PHOTONIC HEAT EXCHANGE BETWEEN TWO RESISTORS THROUGH A CAPACITOR AND A LINE

1. Statement

Two resistors R₁ and R₂, at temperatures T₁ and T₂, exchange heat through a lossless linear circuit. The net heat current from 1 to 2 is

J = ∫₀^∞ (dω/2π) ħω τ(ω) [n₁(ω) − n₂(ω)],  n_k = 1/(exp(ħω/k_BT_k) − 1),

with 0 ≤ τ ≤ 1. Let resistor 1 be joined through a series capacitor C to a line of length ℓ, characteristic impedance Z₀ and wave speed v, and let resistor 2 terminate the line. Then

τ = 4R₁R₂/|Δ|²,
Δ = (Z₁ + R₂) cos θ + j(Z₀ + Z₁R₂/Z₀) sin θ,
Z₁ = R₁ − jX,  X = 1/(ωC),  θ = ωℓ/v.

The thermal conductance G = dJ/dT₁ at T₁ = T₂ = T is

G = κ₀ (3/π²) ∫₀^∞ F(x) τ(xk_BT/ħ) dx,
F(x) = x²/(4 sinh²(x/2)),  κ₀ = πk_B²T/(6ħ).

Special cases:

(a) Without capacitor and line, G = κ₀ · 4R₁R₂/(R₁ + R₂)².
(b) With the capacitor, G → κ₀ (16π²/5) R₁R₂ (Ck_BT/ħ)² as T → 0. Since κ₀ is proportional to T, G falls as T³.
(c) If R₂ = Z₀, the length of the line drops out of τ.

Premises and conventions: the time factor is exp(jωt) with j² = −1. The resistances do not depend on frequency, each resistor is in equilibrium at its own temperature, and heat carried by other paths is left out.

2. Setting

Two chromium film resistors are coupled through C = 10 fF at T = 0.5 K. The other parameters belong to a model and are assumed: R₁ = 500 Ω, R₂ = 500 Ω, Z₀ = 50 Ω, v = 10⁸ m/s and ℓ = 12 mm. The thermal photon wavelength on the line, defined as λ_T = hv/(k_BT), is 9.60 mm, which is shorter than the line. The unit of conductance is κ₀ = 473 fW/K.

3. An attempt that is wrong

THIS DERIVATION IS WRONG. Its answer must not be used.

"The line is a wire that joins the capacitor to resistor 2. One current I flows round the loop, so a noise voltage V in resistor 1 obeys

V = (R₁ + R₂ − jX) I.

The power R₂|I|² delivered to resistor 2, divided by the available power |V|²/(4R₁), is

τ_w = 4R₁R₂/[(R₁ + R₂)² + X²] = [4R₁R₂/(R₁ + R₂)²] ω²/(ω² + ω_a²),  ω_a = 1/[(R₁ + R₂)C].

The thermal integral of such a factor is a function K, so that

G_w = κ₀ [4R₁R₂/(R₁ + R₂)²] K(y_a),  y_a = ħω_a/(2πk_BT),
K(y) = 1 + 3y + 6y² − 6y³ψ′(y),

where ψ′ is the trigamma function. With y_a = 0.243 this gives G_w = 0.521 κ₀ = 247 fW/K."

The function K is correct and is proved in section 6. The wrong part is the transmission put into it.

4. The symptom

The answer contains neither ℓ nor Z₀. Test it at the frequency v/(4ℓ) = 2.08 GHz, where the line is a quarter of a wavelength long. A quarter-wave line ended by R₂ presents the resistance Z₀²/R₂ at its input. The capacitor therefore faces 5.00 Ω, while the attempt has it face 500 Ω.

Since the line is lossless, all power entering this input resistance arrives in resistor 2. The transmission at this frequency is thus

4R₁R_in/[(R₁ + R_in)² + X²] = 1.71 × 10⁻⁴,  R_in = Z₀²/R₂,

whereas the attempt gives 0.0168.

This frequency lies inside the thermal band: it corresponds to x = ħω/(k_BT) = λ_T/(4ℓ) = 0.200. Of the total thermal weight ∫F dx, the fraction 0.939 lies above it. The lumped picture has failed before most of the weight is reached.

5. The faulty line

The fault is in

V = (R₁ + R₂ − jX) I, with one I for the whole loop.

On a line the current depends on position. If I₂ is the current in resistor 2, the current entering the line is

I(0) = I₂ [cos θ + j(R₂/Z₀) sin θ].

At the thermal frequency ω = k_BT/ħ the angle is θ = 2πℓ/λ_T = 7.86 rad, so I(0) cannot be replaced by I₂.

Expanding Δ to first order in θ shows what a lumped treatment needs:

Δ = R₁ + R₂ − jX + jθ(Z₀ + Z₁R₂/Z₀) + …

Both θ ≪ 1 and θ|Z₀ + Z₁R₂/Z₀| ≪ |Z₁ + R₂| suffice for dropping the line. The second condition is the stricter one when |Z₀ + Z₁R₂/Z₀| exceeds |Z₁ + R₂|.

6. Mended derivation

Step 1: noise power. By the Johnson–Nyquist theorem, resistor k carries a series noise voltage whose mean square in the interval dω, for ω > 0, is (2/π)R_k ħω(n_k + 1/2) dω. Division by 4R_k gives the available power ħω(n_k + 1/2) dω/2π. The circuit passes the fraction τ of it to the other resistor. A lossless circuit delivers what it takes in, and it can take in at most the available power, so τ ≤ 1. By reciprocity the fraction is the same in both directions. The terms 1/2 cancel in the difference, which leaves the formula for J.

Step 2: the line. Let the line have inductance L′ and capacitance C′ per length, with Z₀ = √(L′/C′) and v = 1/√(L′C′). Its equations are dV/dz = −jωL′I and dI/dz = −jωC′V. Solved back from the end, where V = R₂I₂, they give

V(0) = I₂ [R₂ cos θ + jZ₀ sin θ],
I(0) = I₂ [cos θ + j(R₂/Z₀) sin θ].

Step 3: the transmission. The noise voltage of resistor 1 drives I(0) through Z₁ and then meets V(0):

V = Z₁I(0) + V(0) = Δ I₂.

Hence R₂|I₂|² divided by |V|²/(4R₁) is τ = 4R₁R₂/|Δ|², as stated. For R₂ = Z₀ one finds Δ = (Z₁ + Z₀) exp(jθ), so |Δ| does not contain ℓ, which proves (c).

Step 4: the conductance. Differentiating n₁ with respect to T₁ and setting x = ħω/(k_BT) turns J into the formula for G, because ħω ∂n/∂T = k_B F(x). Since ∫₀^∞ F dx = π²/3, a constant τ gives G = κ₀τ, which proves (a). For ω → 0, Δ is dominated by −jX and τ → 4R₁R₂(ωC)². With ∫₀^∞ x²F dx = 4π⁴/15 this gives (b). The line does not enter this limit.

Step 5: waves on a long line. Writing cos θ and sin θ as exponentials gives

τ = 𝒯₁𝒯₂/|1 − r₁r₂ exp(−2jθ)|²,
r₁ = (Z₁ − Z₀)/(Z₁ + Z₀),  r₂ = (R₂ − Z₀)/(R₂ + Z₀),
𝒯₁ = 1 − |r₁|² = 4R₁Z₀/|Z₁ + Z₀|²,  𝒯₂ = 1 − r₂² = 4R₂Z₀/(R₂ + Z₀)².

The denominator describes repeated reflection between the two ends. Averaged over θ at fixed X, 1/|1 − r₁r₂ exp(−2jθ)|² becomes 1/(1 − |r₁r₂|²). Therefore

τ̄ = 𝒯₁𝒯₂/(𝒯₁ + 𝒯₂ − 𝒯₁𝒯₂) = 4Z₀R₁R₂/[(R₁ + R₂)(R₁R₂ + Z₀²) + X²R₂].

This has the same frequency dependence as τ_w, with other constants:

τ̄ = τ_∞ ω²/(ω² + ω_b²),
τ_∞ = 4Z₀R₁R₂/[(R₁ + R₂)(R₁R₂ + Z₀²)],
ω_b² = R₂/[C²(R₁ + R₂)(R₁R₂ + Z₀²)].

If τ may be replaced by τ̄ in the thermal integral, then G = κ₀ τ_∞ K(y_b) with y_b = ħω_b/(2πk_BT). Section 7 tests this replacement against the full integral.

Step 6: the function K. By definition

K(y) = (3/π²) ∫₀^∞ F(x) x²/(x² + u²) dx,  u = 2πy.

Write x²/(x² + u²) = 1 − u²/(x² + u²). Since F = −x² dn/dx with n = 1/(eˣ − 1), integration by parts gives

∫₀^∞ F/(x² + u²) dx = 2u² ∫₀^∞ x n/(x² + u²)² dx = −y dM/dy,
M = ∫₀^∞ x n/(x² + u²) dx.

Binet's formula for the digamma function ψ, valid for y > 0, gives M = ½[ln y − 1/(2y) − ψ(y)]. So −y dM/dy = ½[yψ′(y) − 1 − 1/(2y)]. Multiplying by 3u²/π² = 12y² and subtracting from 1 yields K(y) = 1 + 3y + 6y² − 6y³ψ′(y).

7. Size of the error

The full integral of section 1, with all reflections kept, gives

G = 0.0822 κ₀ = 38.9 fW/K.

The wrong answer was G_w = 0.521 κ₀ = 247 fW/K. It is too large by a factor of 6.34.

The long-line formula gives 0.0822 κ₀, which agrees with the full integral to better than one part in a thousand. It splits the error into two factors:

Prefactor: 1.00 in the attempt, τ_∞ = 0.198 for the long line; ratio 5.05.
Thermal function: K(y_a) = 0.521 in the attempt, K(y_b) = 0.415 for the long line; ratio 1.26.

The larger factor comes from the mismatch between the resistors and the line, and the smaller one from the shifted capacitive cutoff.

Line length ℓ is varied in the plot of G/κ₀ from the full integral, with T = 0.5 K, C = 10 fF, R₁ = 500 Ω, R₂ = 500 Ω, Z₀ = 50 Ω and v = 10⁸ m/s held fixed. The conductance starts near the lumped value on a very short line, drops below the long-line value at intermediate lengths, and then rises to meet it. The lumped formula is thus a limit for short lines, far from the 12 mm of this setting.

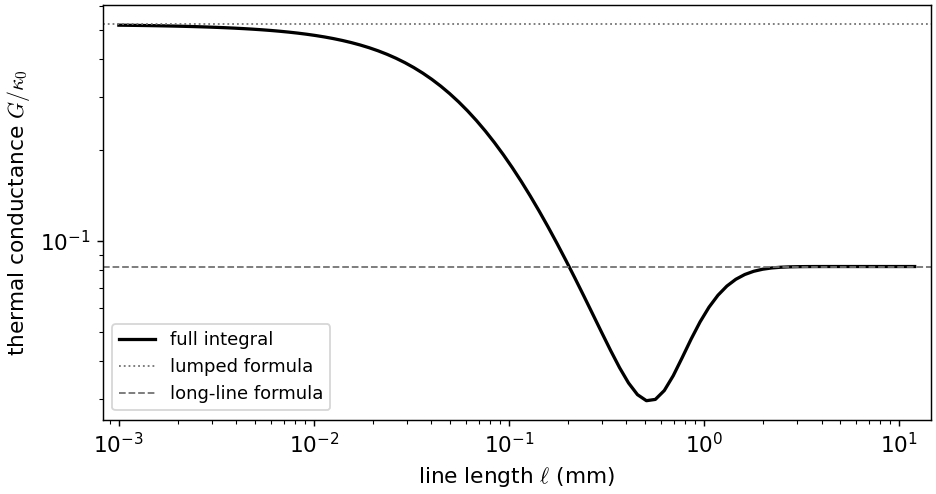

The direction of the error follows from

4R₁R₂(1/τ̄ − 1/τ_w) = (R₂ − Z₀)[(R₁ + R₂)(R₁ − Z₀) + X²]/Z₀.

When both resistances exceed Z₀, the right side is positive and τ_w exceeds τ̄ at every frequency, as in this setting. When R₂ = Z₀ the right side vanishes, in agreement with (c). When R₂ < Z₀ < R₁ it is negative, and on a long line the lumped formula gives too little heat.